\section{Truncated posterior for nonnegative variance components}

\subsection{Premises and notation}

A balanced study takes $n\ge 2$ wafers from each of $a\ge 2$ etchers, with one chamber per etcher. Reading $j$ from etcher $i$ follows
\begin{equation}
y_{ij}=\mu+A_i+e_{ij},\qquad A_i\sim N(0,\sigma_A^2),\quad e_{ij}\sim N(0,\sigma_E^2),
\label{eq:model}
\end{equation}
with all $A_i$ and $e_{ij}$ independent given the parameters. Here $\sigma_A^2\ge 0$ is the chamber variance and $\sigma_E^2>0$ is the wafer-to-wafer variance within a chamber. Write
\begin{equation}
v=\sigma_E^2,\qquad L=\sigma_E^2+n\sigma_A^2 .
\label{eq:vL}
\end{equation}
The prior is flat in $\mu$ and satisfies
\begin{equation}
p(\mu,\sigma_E^2,\sigma_A^2)\propto\frac{1}{\sigma_E^2(\sigma_E^2+n\sigma_A^2)},\qquad \sigma_E^2>0,\ \sigma_A^2\ge 0 .
\label{eq:prior}
\end{equation}
With etcher means $\bar y_i$ and grand mean $\bar y$, define
\begin{equation}
S_A=n\sum_i(\bar y_i-\bar y)^2,\qquad S_E=\sum_{i,j}(y_{ij}-\bar y_i)^2,
\end{equation}
the degrees of freedom $\nu_A=a-1$ and $\nu_E=a(n-1)$, and the mean squares $M_A=S_A/\nu_A$ and $M_E=S_E/\nu_E$. Both sums of squares are taken to be positive.

\subsection{Step 1: the likelihood separates}

The $n$ readings of one etcher have covariance matrix $V=vI+\sigma_A^2J$, where $J$ is the $n\times n$ matrix of ones. The matrix $J/n$ projects onto the vector of ones. Along that vector $V$ has eigenvalue $v+n\sigma_A^2=L$; on the $n-1$ orthogonal directions it has eigenvalue $v$. Therefore
\begin{equation}
\det V=v^{n-1}L,\qquad V^{-1}=\frac1v\left(I-\frac Jn\right)+\frac1L\,\frac Jn .
\label{eq:V}
\end{equation}
The quadratic form in the normal density of etcher $i$ is then
\begin{equation}
\frac1v\sum_j(y_{ij}-\bar y_i)^2+\frac nL(\bar y_i-\mu)^2 .
\end{equation}
Sum this over the etchers. Because $\sum_i(\bar y_i-\bar y)=0$, the cross term vanishes in
\begin{equation}
n\sum_i(\bar y_i-\mu)^2=S_A+an(\bar y-\mu)^2 .
\end{equation}
The likelihood is the product of $a$ normal densities, so
\begin{equation}
p(y\mid\mu,v,L)\propto v^{-\nu_E/2}L^{-a/2}\exp\left[-\frac{S_E}{2v}-\frac{S_A}{2L}-\frac{an(\bar y-\mu)^2}{2L}\right].
\label{eq:lik}
\end{equation}

\subsection{Step 2: remove the mean and change variables}

Under the flat prior, integrating over $\mu$ gives
\begin{equation}
\int_{-\infty}^{\infty}\exp\left[-\frac{an(\bar y-\mu)^2}{2L}\right]d\mu=\sqrt{\frac{2\pi L}{an}} .
\end{equation}
This factor raises the power of $L$ from $-a/2$ to $-(a-1)/2=-\nu_A/2$.

At fixed $v$, equation \eqref{eq:vL} gives $d\sigma_A^2=dL/n$, a constant Jacobian. The condition $\sigma_A^2\ge 0$ becomes $L\ge v$, and the boundary $L=v$ has zero area. The prior \eqref{eq:prior} contributes $1/(vL)$. Hence
\begin{equation}
p(v,L\mid y)\propto v^{-\nu_E/2-1}e^{-S_E/(2v)}\;L^{-\nu_A/2-1}e^{-S_A/(2L)},\qquad L>v>0 .
\label{eq:kernel}
\end{equation}

\subsection{Step 3: identify the two factors}

Let $X$ be chi-square with $\nu$ degrees of freedom and let $U=S/X$ with $S>0$. Substituting $x=S/u$, with $|dx/du|=S/u^2$, into the chi-square density gives
\begin{equation}
q(u;\nu,S)=\frac{(S/2)^{\nu/2}}{\Gamma(\nu/2)}\,u^{-\nu/2-1}e^{-S/(2u)},\qquad u>0 .
\label{eq:q}
\end{equation}
This is the scaled inverse chi-square density. Comparison with \eqref{eq:kernel} yields
\begin{equation}
p(v,L\mid y)=\frac{q(v;\nu_E,S_E)\,q(L;\nu_A,S_A)}{P_0},\qquad L>v>0,
\label{eq:post}
\end{equation}
and zero elsewhere. Before truncation, the two variables are independent and can be written $v=S_E/X_E$ and $L=S_A/X_A$, where $X_E$ and $X_A$ are independent chi-squares with $\nu_E$ and $\nu_A$ degrees of freedom.

Truncation removes this independence. Given $v$, the density of $L$ vanishes below $v$, so its support moves with $v$. Integrating \eqref{eq:post} over $L$ gives the marginal density
\begin{equation}
p(v\mid y)=\frac{q(v;\nu_E,S_E)}{P_0}\,P\left(X_A<\frac{S_A}{v}\right),
\end{equation}
whose last factor changes the inverse chi-square shape.

\subsection{Step 4: the normalizing probability}

The constant $P_0$ is the probability that the untruncated pair satisfies $L>v$:
\begin{equation}
P_0=P\left(\frac{S_A}{X_A}>\frac{S_E}{X_E}\right)
=P\left(\frac{X_A/\nu_A}{X_E/\nu_E}<\frac{S_A/\nu_A}{S_E/\nu_E}\right)
=P\left(F_{\nu_A,\nu_E}<\frac{M_A}{M_E}\right).
\label{eq:P0}
\end{equation}
The last equality is the definition of an $F$ variable. Since $P_0$ is positive and finite, the posterior is proper although the prior is not.

The ratio $X_A/(X_A+X_E)$ has a beta distribution with parameters $\nu_A/2$ and $\nu_E/2$. The event in \eqref{eq:P0} says that this ratio is below $w=S_A/(S_A+S_E)$. Thus
\begin{equation}
P_0=I_w\left(\frac{\nu_A}2,\frac{\nu_E}2\right),\qquad
I_w(p,q)=\frac{\int_0^w x^{p-1}(1-x)^{q-1}dx}{B(p,q)} .
\label{eq:beta}
\end{equation}

The number $P_0$ is not the posterior probability that $\sigma_A^2>0$. That probability is one, because the posterior has a density on $L>v$. Instead, $P_0$ is the acceptance rate of a direct sampler: draw $X_E$ and $X_A$, form $v$ and $L$, and keep the pair if $L>v$. The kept pairs have density \eqref{eq:post}, and each gives a chamber variance $(L-v)/n$.

\subsection{Step 5: mean and tail of the chamber variance}

For $\nu>2$, equation \eqref{eq:q} and $\Gamma(\nu/2)=(\nu/2-1)\Gamma(\nu/2-1)$ give
\begin{equation}
u\,q(u;\nu,S)=\frac{S}{\nu-2}\,q(u;\nu-2,S).
\label{eq:shift}
\end{equation}
Multiplication by $L$ or $v$ therefore lowers one number of degrees of freedom by two and leaves $S_A$, $S_E$ and $w$ unchanged. For $\nu_A>2$ and $\nu_E>2$, define
\begin{equation}
P_A=I_w\left(\frac{\nu_A}2-1,\frac{\nu_E}2\right),\qquad
P_E=I_w\left(\frac{\nu_A}2,\frac{\nu_E}2-1\right).
\end{equation}
Integrating $(L-v)/n$ against \eqref{eq:post} gives
\begin{equation}
E(\sigma_A^2\mid y)=\frac{1}{nP_0}\left[\frac{S_A}{\nu_A-2}P_A-\frac{S_E}{\nu_E-2}P_E\right].
\label{eq:mean}
\end{equation}

For a threshold $t>0$, the event $\sigma_A^2>t$ means $L>v+nt$. Put $z=M_E/v=X_E/\nu_E$, which before truncation has density
\begin{equation}
g(z)=\frac{(\nu_E/2)^{\nu_E/2}}{\Gamma(\nu_E/2)}\,z^{\nu_E/2-1}e^{-\nu_Ez/2},\qquad z>0 .
\end{equation}
At fixed $z$, the event becomes $X_A<S_A/(M_E/z+nt)=S_Az/(M_E+ntz)$. It lies inside the region $L>v$, so
\begin{equation}
P(\sigma_A^2>t\mid y)=\frac1{P_0}\int_0^\infty g(z)\,P\left(X_A<\frac{S_Az}{M_E+ntz}\right)dz .
\label{eq:tail}
\end{equation}

\subsection{Illustration: six nearly matched etchers}

Take $a=6$ etchers and $n=5$ wafers per etcher, with the following constructed etch-depth data. Each sample variance uses the divisor $n-1$.

\begin{center}
\begin{tabular}{ccc}
Etcher & Mean depth (nm) & Sample variance (nm$^2$)\\
\hline
1 & 200.4 & 1.3\\
2 & 201.1 & 1.6\\
3 & 199.8 & 1.2\\
4 & 200.9 & 1.7\\
5 & 200.2 & 1.5\\
6 & 200.6 & 1.1
\end{tabular}
\end{center}

The degrees of freedom are $\nu_A=5$ and $\nu_E=24$. The sums of squares are $S_A=5.60$ nm$^2$ and $S_E=33.6$ nm$^2$, so $M_A=1.12$ nm$^2$ and $M_E=1.40$ nm$^2$. The difference estimate $(M_A-M_E)/n$ equals $-0.0560$ nm$^2$, a negative value that no variance can take.

The mean-square ratio is $0.800$, and \eqref{eq:P0} gives $P_0=0.439$. The direct sampler therefore needs on average $1/P_0=2.28$ draws per accepted pair.

With $w=0.143$, the shifted probabilities are $P_A=0.713$ and $P_E=0.394$. Equation \eqref{eq:mean} then gives
\begin{equation}
E(\sigma_A^2\mid y)=0.332\ \mathrm{nm}^2 ,
\end{equation}
whose square root is 0.576 nm.

Finally, set a limit of 1.0 nm on the chamber standard deviation $\sigma_A$. With $t$ equal to the square of this limit, \eqref{eq:tail} gives a posterior probability of 0.0620 that $\sigma_A$ exceeds it. Under the stated model and prior, the data thus yield a positive mean chamber variance and a probability for the matching limit, although the difference estimate is negative.

The posterior mean $E(\sigma_A^2\mid y)$ is compared with the difference estimate $(M_A-M_E)/n$ as the ratio $M_A/M_E$ varies, with $a=6$, $n=5$ and $M_E=1.40$ nm$^2$ held fixed. The difference estimate is negative wherever $M_A<M_E$, as it is at the ratio 0.800 of these data, whereas the posterior mean stays positive. The posterior mean also lies above the difference estimate over the whole range shown, including ratios above 1.

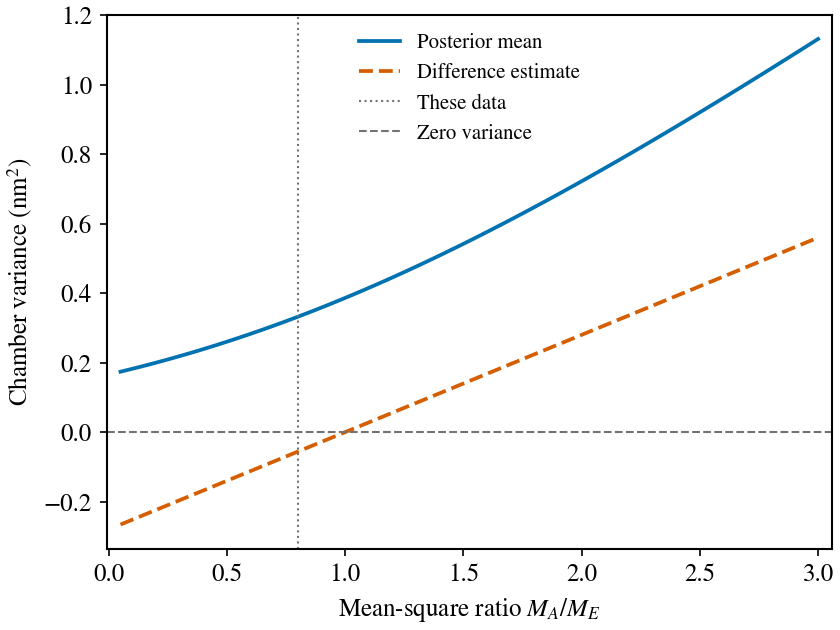

